Two atoms pass at fixed speed on straight paths and lose energy by exchanging electrons across the plane midway between them. The losses come from Firsov's model with Thomas–Fermi screening; $Z$ is the sum of the two nuclear charges, $b$ the impact parameter.

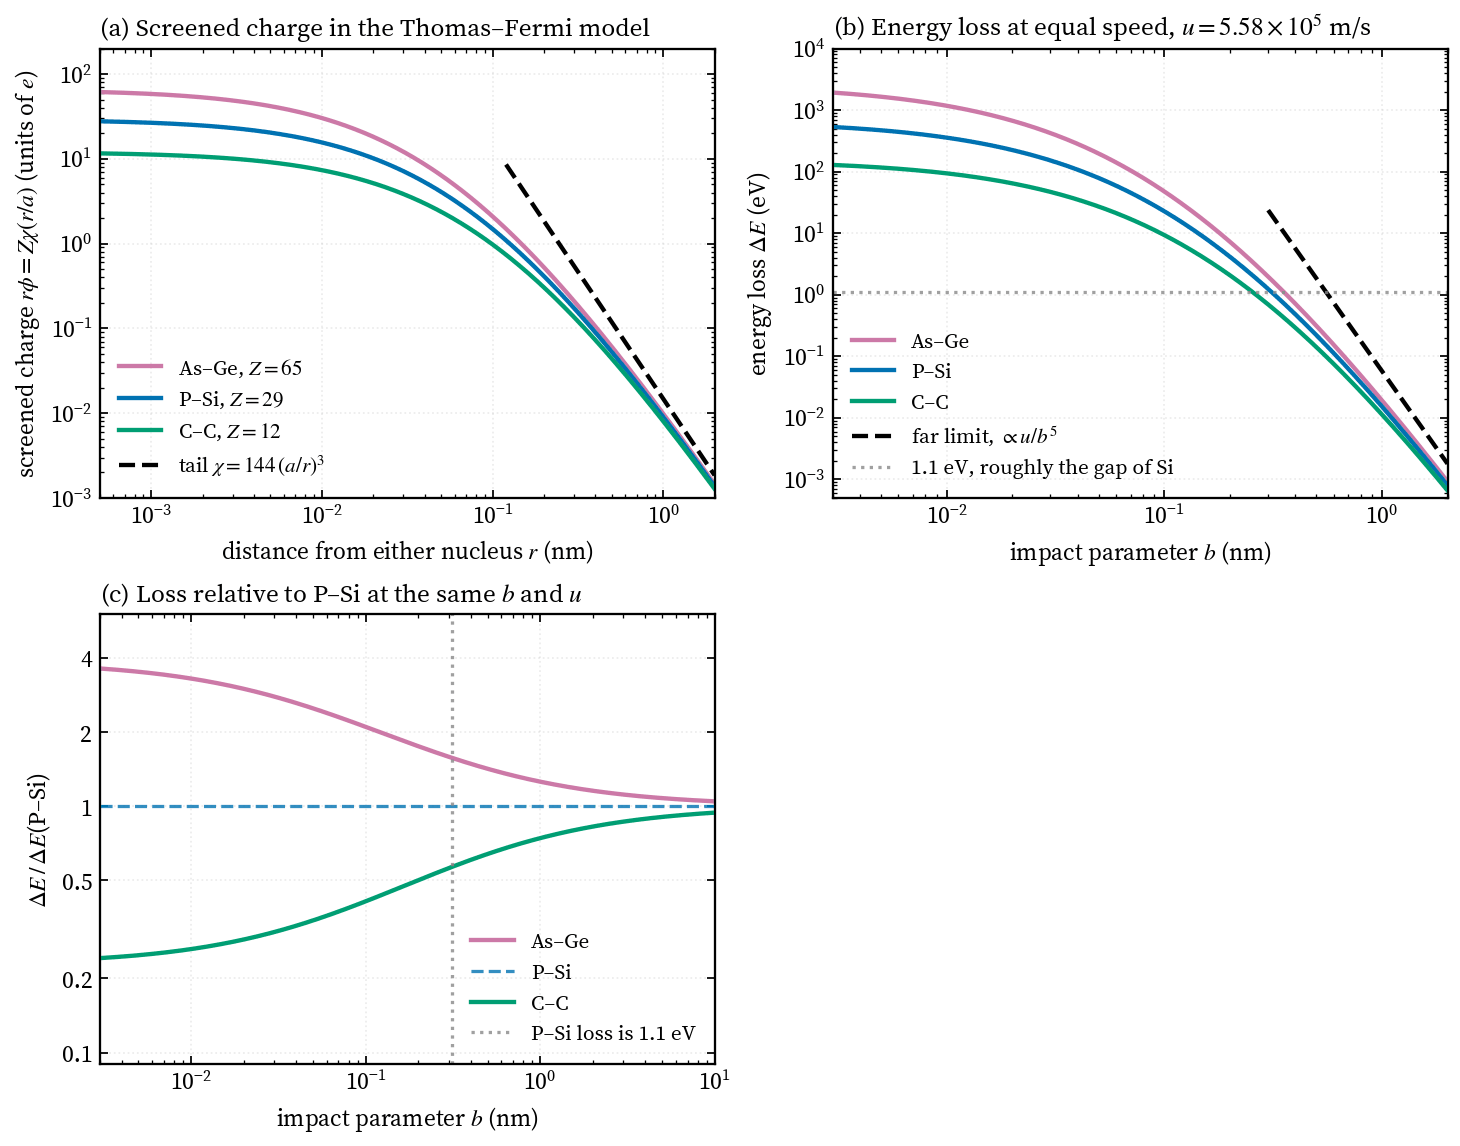

**Examiner:** Start at the left edge of (c). What sets the height of the pink curve?

**Student:** The electron flux goes as the potential squared, so the loss goes as $Z^2$. The ratio should approach $(65/29)^2\approx5$.

**Examiner:** Follow the curve to the edge.

**Student:** It is levelling off below the 4 mark. I forgot that the screening length shrinks, $a\propto Z^{-1/3}$. Head-on, the loss scales as $Z^2a\propto Z^{5/3}$, which gives 3.8.

**Examiner:** Now go right. Why does the dependence on $Z$ vanish?

**Student:** Only the tail of the screening function matters there, $\chi\propto(a/r)^3$. The loss then carries $Z^2a^6$, and $a^3\propto1/Z$. The larger charge is cancelled exactly by its tighter screening.

**Examiner:** Has that happened by the dotted line?

**Student:** No. Pink over green is still well above two there.

**Examiner:** Would real atoms share this limit?

**Student:** No, their densities decay exponentially. The common power-law tail belongs to Thomas–Fermi theory.